## Problem

Silica is grown by atomic layer deposition from SiCl$_4$ and water, with ammonia as the Lewis-base catalyst. I treat the SiCl$_4$ half-cycle as a model system. Ammonia is held at a partial pressure $p$ of 1 mbar, that is 100 Pa, and the SiCl$_4$ partial pressure is the same in every run.

**Premises**

1. Each unreacted surface silanol binds at most one NH$_3$ molecule. The sites are equivalent and independent, and adsorption stays in equilibrium with the gas.
2. Only a silanol that holds NH$_3$ reacts with SiCl$_4$. One SiCl$_4$ molecule consumes one silanol.
3. Ammonium chloride formation is left out, and the water pulse restores the same silanol density in every cycle.
4. The surface and the gas share one temperature $T$. The parameters below do not depend on $T$.

**Data**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| barrier of the catalysed step | $E$ | 20 kJ/mol | assumed |
| heat released on NH$_3$ adsorption | $Q$ | 50 kJ/mol | assumed |
| prefactor of the adsorption constant | $K_0$ | 2 × 10⁻¹⁰ Pa$^{-1}$ | assumed |
| prefactor of the rate constant | $A$ | 10⁴ s$^{-1}$ | assumed |

The constant SiCl$_4$ pressure is absorbed in $A$. Energies are molar, and $Q$ is counted positive for exothermic adsorption.

**Questions**

(a) At which temperature is the catalysed reaction fastest, and what is the ammonia coverage there?

(b) How long must the SiCl$_4$ dose last at that temperature to convert a fraction 0.95 of the silanols?

(c) What do the same dose times give at 300 K and at 370 K?

(d) Between which temperatures does the rate stay above 0.9 of its peak value?

(e) What changes when the ammonia pressure is raised to 1000 Pa?

## Solution

### Setting up the rate

Let $s$ be the fraction of the initial silanols that is still unreacted, and $\theta$ the fraction of these that holds ammonia. My premises give

$$\frac{ds}{dt}=-r\,s,\qquad r=k\theta,\qquad k=A\,e^{-E/RT}.$$

So $r$ is a rate per unreacted silanol, in s$^{-1}$. For the coverage, I balance adsorption on the free sites against desorption from the occupied ones. This is the Langmuir isotherm:

$$\frac{\theta}{1-\theta}=Kp,\qquad \theta=\frac{Kp}{1+Kp},\qquad K=K_0\,e^{Q/RT}.$$

Heating raises $k$ and lowers $\theta$. The optimum is the temperature at which the two relative changes cancel.

### Finding the peak

I use $\beta=1/(RT)$ as the variable, because both exponents are linear in it. Then

$$\ln r=\ln A-E\beta+\ln\theta .$$

From $\ln[\theta/(1-\theta)]=\ln(K_0p)+Q\beta$ I get $d\theta/d\beta=Q\,\theta(1-\theta)$, and therefore

$$\frac{d\ln r}{d\beta}=Q(1-\theta)-E .$$

Setting this to zero gives the coverage at the optimum:

$$\theta^*=1-\frac{E}{Q}.$$

Inserting it into the isotherm gives

$$K_0p\,e^{Q/RT^*}=\frac{\theta^*}{1-\theta^*}=\frac{Q-E}{E},$$

and solving for the temperature,

$$T^*=\frac{Q}{R\,\ln\!\left[\dfrac{Q-E}{E\,K_0p}\right]}.$$

### Checking that it is a maximum, and when it exists

A second differentiation gives

$$\frac{d^2\ln r}{d\beta^2}=-Q^2\,\theta(1-\theta)<0 .$$

The slope $Q(1-\theta)-E$ thus falls steadily as $\beta$ grows, so it has at most one zero, and that zero is a maximum of $r$.

To see whether the zero exists, I look at the two ends of the temperature range:

- As $T\to0$, $\theta\to1$ and the slope tends to $-E$, which is negative.
- As $T\to\infty$, $K\to K_0$ and the slope tends to $Q/(1+K_0p)-E$.

A peak at finite temperature needs the second value to be positive, which means

$$K_0p<\frac{Q-E}{E}.$$

This can hold only for $Q>E$, and it is the same condition that makes the logarithm in $T^*$ positive. If it fails, the slope is negative at every finite temperature and the rate rises with $T$ throughout.

For the present data:

- $K_0p$ = 2 × 10⁻¹⁰ Pa$^{-1}$ × 100 Pa = 2.00 × 10⁻⁸
- $(Q-E)/E$ = (50 − 20) kJ/mol / (20 kJ/mol) = 1.50

The condition is met, so the peak exists.

### (a) Optimum temperature and coverage

The coverage follows from the two energies alone:

$\theta^*$ = 1 − (20 kJ/mol)/(50 kJ/mol) = 0.600.

For the temperature, the argument of the logarithm is 7.50 × 10⁷, a pure number, and its logarithm is 18.13. With $R$ = 0.008314 kJ/(mol K),

$T^*$ = (50 kJ/mol) / (0.008314 kJ/(mol K) × 18.13) = **332 K**.

The prefactor $A$ does not enter $T^*$. It sets the height of the peak and leaves its position alone.

### (b) Dose time at the optimum

The rate constant at $T^*$ is

$k^*$ = 10⁴ s$^{-1}$ × exp[−20 kJ/mol / (2.76 kJ/mol)] = 7.08 s$^{-1}$,

and the rate per unreacted silanol is

$r^*=k^*\theta^*$ = 7.08 s$^{-1}$ × 0.600 = 4.25 s$^{-1}$.

At constant temperature and pressures, $r$ is constant during the dose. Integrating $ds/dt=-rs$ from $s=1$ gives the converted fraction

$$X=1-s=1-e^{-rt},\qquad t=\frac{-\ln(1-X)}{r}.$$

For $X$ = 0.95 the time is

$t$ = 3.00 / (4.25 s$^{-1}$) = **0.705 s**.

At a fixed dose time $X$ increases with $r$, so the growth of an unsaturated cycle peaks at the same $T^*$. For $t\to\infty$, $X\to1$ at every temperature with $r>0$. The optimum therefore belongs to the speed of the half-reaction, and the saturated growth per cycle in this model has no peak.

### (c) The same dose, colder and hotter

I keep the dose time of 0.705 s and evaluate $k$, $\theta$, $r$ and $X$ from the formulas above.

| $T$ / K | $k$ / s$^{-1}$ | $\theta$ | $r$ / s$^{-1}$ | $X$ |
|---|---|---|---|---|
| 300 | 3.29 | 0.910 | 3.00 | 0.879 |
| 332 | 7.08 | 0.600 | 4.25 | 0.950 |
| 370 | 15.0 | 0.186 | 2.80 | 0.861 |

Both outer rows have a smaller rate than the middle one, for opposite reasons. On the cold side the coverage is higher but the rate constant is lower. On the hot side the rate constant is higher but ammonia has left the surface.

The local slope of an Arrhenius plot expresses this as an apparent activation energy:

$$E_{\rm app}=-\frac{d\ln r}{d\beta}=E-(1-\theta)Q .$$

- At 300 K: $E_{\rm app}$ = 15.5 kJ/mol.
- At $T^*$: $E_{\rm app}=0$.
- At 370 K: $E_{\rm app}$ = −20.7 kJ/mol.

The limits are $E$ for a full ammonia layer and $E-Q$ for a nearly empty one. With these data the second limit is −30 kJ/mol.

### (d) Width of the temperature window

Near the peak I expand $\ln r$ to second order in $\beta-\beta^*$. With $\theta^*=1-E/Q$ the curvature becomes

$$Q^2\theta^*(1-\theta^*)=E(Q-E),$$

so that

$$\ln\frac{r}{r^*}\approx-\tfrac12E(Q-E)(\beta-\beta^*)^2 .$$

For a rate ratio $w$ = 0.9 the half-width in $\beta$ is

$$\Delta\beta=\sqrt{\frac{2\ln(1/w)}{E(Q-E)}} .$$

Numerically:

- $E(Q-E)$ = 600 (kJ/mol)$^2$
- $\Delta\beta$ = 0.0187 mol/kJ
- $\beta^*$ = 0.363 mol/kJ

Converting back with $T=1/(R\beta)$, the window edges are

$T_-$ = 1/[$R(\beta^*+\Delta\beta)$] = 315 K and $T_+$ = 1/[$R(\beta^*-\Delta\beta)$] = 350 K.

Solving $r(T)=w\,r^*$ numerically with the full rate expression gives 315 K and 349 K. The quadratic edges agree with these to within one per cent. I take the full solution as the answer: **315 K to 349 K**.

### (e) More ammonia

The optimum coverage $1-E/Q$ contains no pressure, so it remains 0.600. The product $K_0p\,e^{Q/RT^*}$ must then also keep its value. Comparing pressures $p_1$ and $p_2$ gives

$$\frac1{T_2^*}=\frac1{T_1^*}-\frac RQ\ln\frac{p_2}{p_1}.$$

With $p_2/p_1$ = 10, the last term is 3.83 × 10⁻⁴ K$^{-1}$, and the optimum moves from 332 K to **380 K**. More ammonia holds the required coverage up to a higher temperature.

For the height of the peak I eliminate $T^*$. From the optimum condition,

$$e^{-E/RT^*}=\left(\frac{E\,K_0p}{Q-E}\right)^{E/Q}.$$

Multiplying by $A\theta^*$ and writing $a=E/Q$,

$$r^*=A\,a^a(1-a)^{1-a}(K_0p)^a .$$

The peak rate therefore grows as $p^{E/Q}$. Here the exponent is 0.400, and the peak rate rises by a factor of 2.51, to 10.7 s$^{-1}$.

If I raise the pressure but leave the reactor at 332 K, only the coverage responds. It goes from 0.600 to 0.938, and the rate gains a factor of 1.56. The rest of the possible gain requires moving to the new optimum temperature.

The rate peak becomes higher and moves to a higher temperature when the ammonia pressure rises, while on the cold side the two curves run together. Plotted is $r$ against $T$ for ammonia pressures of 100 Pa and 1000 Pa, with the SiCl$_4$ pressure and the parameters of the data table held fixed. The vertical lines mark the two optimum temperatures.

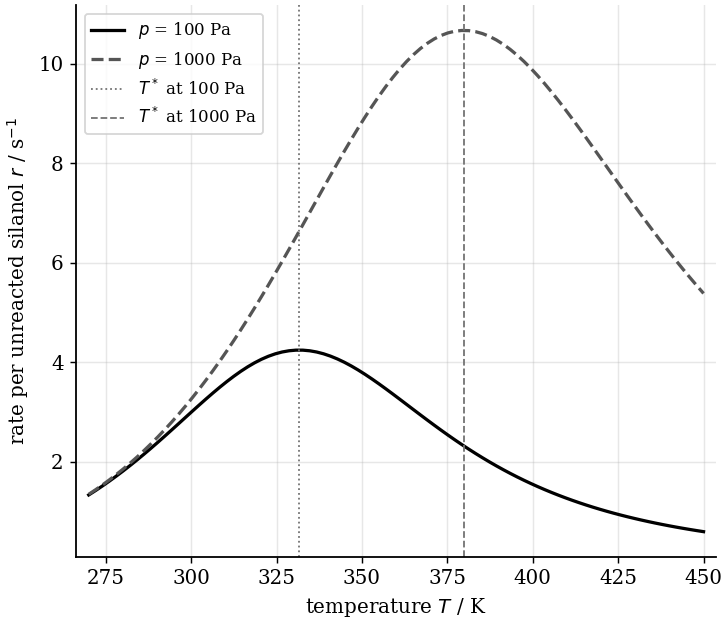

Pressure and adsorption prefactor enter $T^*$ only as the product $K_0p$. An assumed $K_0$ larger by the factor 10 would shift the optimum at 1 mbar by the same amount as this pressure change.

## Result

For the assumed parameters and 1 mbar of ammonia, the SiCl$_4$ half-reaction is fastest at **332 K**, with an ammonia coverage of **0.600**. A dose of **0.705 s** then converts a fraction 0.95 of the silanols. These numbers belong to the model defined by the four premises and the data table.